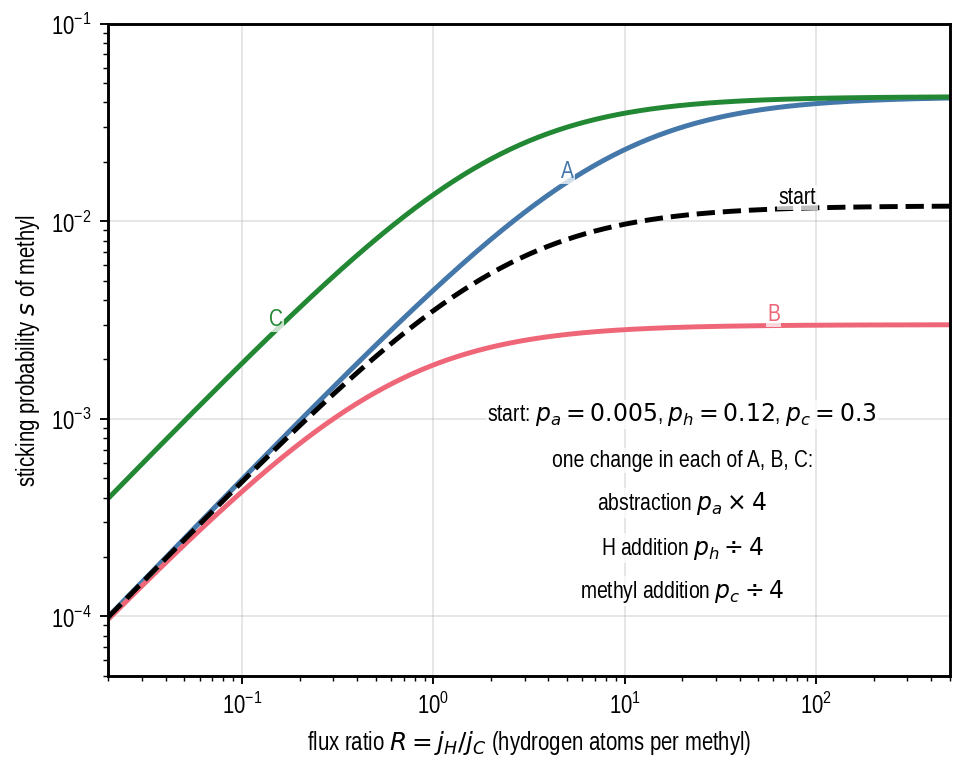

How much of the work done by atomic hydrogen ends up as attached carbon? The curves come from a steady-state balance of independent sites on a hydrogenated carbon film, with no erosion and no ions. Hydrogen opens a closed site with probability $p_a$ per hit. An open site is closed again by hydrogen ($p_h$) or by methyl ($p_c$), and only the second counts as sticking. The quantity to estimate is $f$, the share of opened sites that methyl takes.

**Matching curves to settings.** At the left edge nearly every opened site goes to methyl, so $s\simeq p_aR$. Only the green curve departs from the dashed one there, so C has the changed abstraction. A and B keep the dashed start and part later. Weaker hydrogen addition leaves more sites open for methyl, which identifies A; B has the weaker methyl addition.

**Estimate for A.** Since $s=p_c\theta$, a reading of $s$ also gives the open fraction $\theta$. Sites opened per incident methyl number $p_aR(1-\theta)$, hence

$$f=\frac{s}{p_aR\,(1-s/p_c)}.$$

At $R=10$ the blue curve reads $s=0.023\pm0.001$. With $p_a=0.005$ and $p_c=0.3$,

$$f_A=\frac{0.023}{0.05\times(1-0.077)}=0.50\pm0.02.$$

Half of the opened sites gain a carbon; hydrogen recloses the rest.

**Estimate for C.** Read the green curve on the same vertical line and use $p_a=0.02$. A 5 % reading error gives $f_C=0.20\pm0.01$. C therefore sticks more methyl than A at this flux ratio while wasting four fifths of its opened sites.

Now repeat the step on the dashed curve, with $p_a$ back at 0.005. The share agrees with that of C within reading error, although the two sticking probabilities are far apart. Abstraction sets how many sites are opened but has no say in who closes them. That contest involves only the two addition reactions:

$$f=\frac{p_c}{p_hR+p_c}.$$

**Why A and C meet at the right.** At large $R$ the share tends to $p_c/(p_hR)$, so $f_A/f_C$ grows from about 2.5 at $R=10$ towards 4. A closed site in A is opened a quarter as often as one in C, and the fourfold better share makes up for it exactly. The common plateau fixes the ratio $p_a/p_h$ once $p_c$ is known, but not the two probabilities separately. To tell a surface that opens sites quickly from one that recloses them slowly, measure sticking near $R=0.3$. There the green curve is still more than three times as high as the blue one, and both lie well above the roughly $10^{-4}$ at which methyl sticks without atomic hydrogen, a contribution the curves leave out.